Ionisation potential and electron affinity of a silver sphere: grounded or isolated?

A neutral metal sphere that loses an electron keeps a charge +e. An image-charge calculation has to respect that charge. This page shows a calculation that does not, how to catch it, and how to mend it for silver spheres of 2 to 5 nm radius.

1. Conventions

I is the energy needed to take one electron from the neutral sphere to rest at infinity. A is the energy released when one electron at rest at infinity joins the neutral sphere. W is the work function of the flat metal surface. The sphere has radius R and stands in vacuum, and r is the distance of the electron from its centre. SI units are used, with the abbreviation

K = e²/(4πε₀) = 1.440 eV nm.

K/R is therefore an energy. Results are kept to first order in 1/R.

For W we take 4.36 eV, the compiled value for the (100) face of Ag listed by Abhirup Patra (2017). The model gives the whole sphere this one work function.

2. The attempt (WRONG: do not use its result)

Step 1. The electron stands outside the sphere at distance r. "The sphere is a conductor, so its surface is at potential zero." The image is then a charge +eR/r at distance R²/r from the centre.

Step 2. Electron and image are r − R²/r apart, so the electron is pulled inwards with the force

F = K (R/r)/(r − R²/r)² = K R r/(r² − R²)².

Step 3. The image force is cut off at a distance d from the surface. The work from r = R + d to infinity is

K R/[2(r² − R²)] = K R/[2d(2R + d)].

Step 4. For a flat surface, R → ∞, this work becomes K/(4d). Setting it equal to W gives d = K/(4W) = 0.0826 nm. The same d is used for the sphere.

Step 5. Expanding in d/R gives

K R/[2d(2R + d)] = (K/4d)/(1 + d/2R) ≈ W − K/(8R).

Step 6. An arriving electron runs through the same forces in reverse, so A gets the same value.

Wrong result: I = A = W − K/(8R).

For R = 2 nm this gives I = A = 4.27 eV, which lies below W.

3. The symptom

Look at the difference I − A. Take two identical neutral spheres, far apart, and carry one electron from the first to the second. The cost is I − A, and the wrong result says that it is zero.

The final state, however, contains one sphere with charge +e and one with charge −e. Outside each sphere the field has the magnitude e/(4πε₀r²). Its energy is

∫ (ε₀/2) [e/(4πε₀r²)]² 4πr² dr, from R to ∞, = K/(2R).

The two spheres together hold K/R, which is 0.720 eV for R = 2 nm. The contributions linear in the number of electrons cancel, because one sphere loses what its twin gains. The transfer therefore costs K/R, not zero.

The force shows the same fault. Far from an ion of charge +e, an electron must feel the attraction K/r², so r²F must tend to K. With the force of step 2, r²F = K R r³/(r² − R²)² tends to zero. At large distance the wrong attempt has a neutral sphere where there should be an ion.

4. The faulty line

The fault is in step 1: "so its surface is at potential zero".

A conductor in equilibrium has the same potential all over its surface. That condition does not say which potential. There are two different ways to complete the problem:

• Grounded sphere: the potential is fixed at zero, and charge flows to or from earth as the electron moves.
• Isolated sphere: the total charge is fixed, and the potential changes as the electron moves.

The image +eR/r is the total charge of the grounded sphere. It shrinks to zero as the electron leaves, because earth supplies a replacement electron. An isolated sphere gets no replacement and keeps +e.

The cure is a second image charge at the centre, which makes up the correct total. A charge at the centre adds the same potential everywhere on the surface, so the surface remains an equipotential.

5. Mending the image calculation

Ionisation. The total charge must be +e, so the charge at the centre is e(1 − R/r). It adds the attraction

K(1 − R/r)/r² = K(1/r² − R/r³).

The additional work from r to infinity is K[1/r − R/(2r²)]. At r = R + d this equals K/(2R) to first order in 1/R. Hence

I = W − K/(8R) + K/(2R) = W + (3/8) K/R (with fixed d).

Affinity. While the electron approaches, the total charge of the sphere is zero, so the charge at the centre is −eR/r. It repels the electron with the force K R/r³. This lowers the energy released by K R/(2r²), which is K/(2R) to first order at the cut-off. Hence

A = W − K/(8R) − K/(2R) = W − (5/8) K/R (with fixed d).

Now I − A = K/R, as the field energy demands.

A numerical check of the expansion: for R = 2 nm, the full image work from the cut-off outwards is 4.631 eV. The first-order formula gives 4.630 eV.

6. Why 3/8 and 5/8 are not the final answer

Both results contain the common term −K/(8R). It came from step 4, where the cut-off found for a flat surface was carried over to the sphere unchanged. Nothing in the electrostatics requires this.

Suppose instead that the cut-off depends on curvature as d(R) = d(1 + g d/R), where d is the flat value and g is a dimensionless number. Then the common term becomes −(1/8 + g/4) K/R. The terms +K/(2R) in I and −K/(2R) in A do not change.

So the image argument fixes the two halves, while the common term depends on what is assumed about the surface. It is better to give that term its own symbol and to derive the halves without a cut-off.

7. The derivation to keep

Let n be the number of extra electrons on the sphere, so that its charge is −ne. The premises are:

• The excess charge sits at radius R, so its field energy is n²K/(2R).
• The remaining energy is linear in n for n = −1, 0 and 1. Shell structure and level spacing are left out.

The energy is then

E(n) = E(0) − W_R n + n²K/(2R).

Here −W_R is the chemical potential of the neutral sphere, measured from an electron at rest at infinity. For a flat surface W_R becomes W. To first order in the curvature we write

W_R = W + c K/R,

where the dimensionless number c describes the curvature shift. A negative c means that curvature raises the chemical potential.

The two energies follow by subtraction:

I = E(−1) − E(0) = W + (1/2 + c) K/R
A = E(0) − E(1) = W − (1/2 − c) K/R
I − A = K/R

The 1/2 is the charging energy. It enters I and A with opposite signs, because either process leaves a charged sphere behind. The shift c enters both with the same sign and drops out of the difference. The fixed cut-off of section 5 corresponds to c = −1/8.

This also shows what the grounded sphere describes. Let a reservoir in equilibrium with the neutral sphere replace the lost electron. The sphere ends neutral, the reservoir gives up an electron at the energy −W_R, and the total cost is W_R = (I + A)/2. With c = −1/8 this is W − K/(8R), the result of section 2. The attempt answered a question about a sphere with a reservoir, not about an isolated one.

8. Size of the error for silver spheres

For the numbers we use an assumed curvature parameter c = −0.08. The values below therefore belong to the model sphere with the work function quoted in section 1.

R (nm) | I (eV) | A (eV) | wrong I = A (eV)
2 | 4.66 | 3.94 | 4.27
3 | 4.56 | 4.08 | 4.30
5 | 4.48 | 4.19 | 4.32

The wrong attempt puts I too low by (1/2 + c + 1/8) K/R. That is 0.392 eV at 2 nm and 0.157 eV at 5 nm. It puts A too high by (1/2 − c − 1/8) K/R, which is 0.328 eV at 2 nm and 0.131 eV at 5 nm.

The error in I has two parts. Grounding the sphere removes K/(2R), or 0.360 eV at 2 nm. The fixed cut-off accounts for the remaining (c + 1/8) K/R, or 0.032 eV.

The trend is wrong as well. In the model I rises as the sphere shrinks, because 1/2 + c is positive. In the wrong attempt it falls.

How do I and A move away from the work function as the sphere shrinks? The plot shows both against R for the model sphere, with W = 4.36 eV and c = −0.08 held fixed, together with the wrong result. I climbs above W and A drops below it, while the wrong attempt gives a single curve between them that sinks slightly below W.

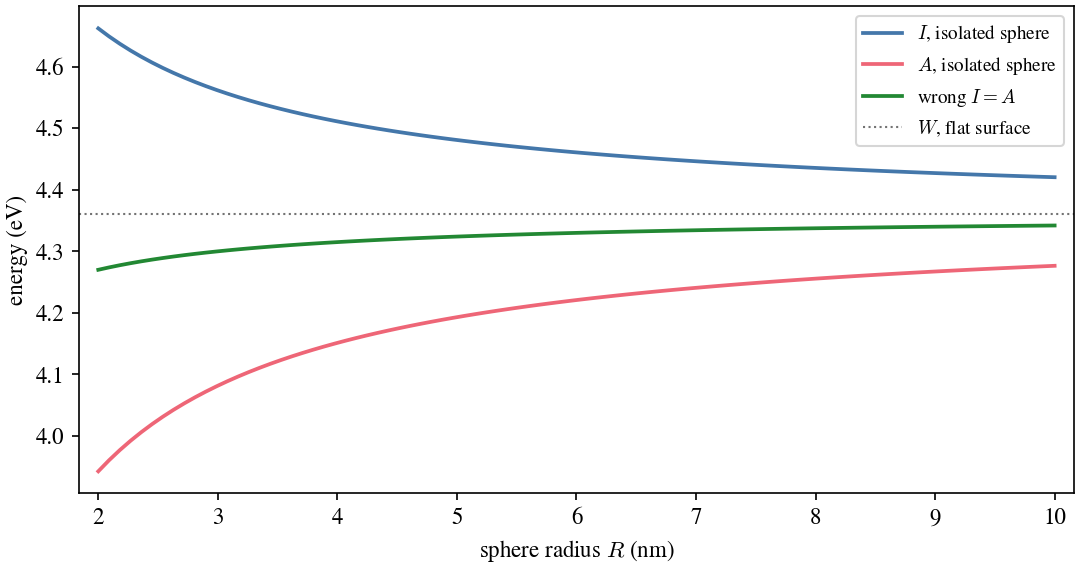

A consequence for photoemission: let one photon of 4.5 eV strike a neutral sphere in its ground state. Ionisation requires I to be no larger than the photon energy, hence

R ≥ (1/2 + c) K/(hν − W) = 4.32 nm.

In the model, the 5 nm sphere can be ionised and the 2 nm sphere cannot. The wrong formula places I below W for every R, and so allows ionisation at both sizes.

9. Practice

Question. How much energy does it take to remove a second electron, from a sphere that already carries +e? Assume that the energy formula of section 7 also holds for n = −2.

Answer. E(−2) − E(−1) = W_R + (4 − 1) K/(2R) = W + (3/2 + c) K/R. For R = 2 nm the model gives 5.38 eV. This exceeds the first ionisation potential by K/R, since the second electron leaves a sphere that is already positive.

10. Check before using an image charge

1. Write down what is fixed: the potential of the conductor or its total charge.
2. Add up the image charges. For an isolated sphere the sum must equal its actual charge at every r.
3. Let r go to infinity. The force on the electron must become the Coulomb force of the charge left behind.
4. Form I − A. For the isolated sphere of this page it must be K/R.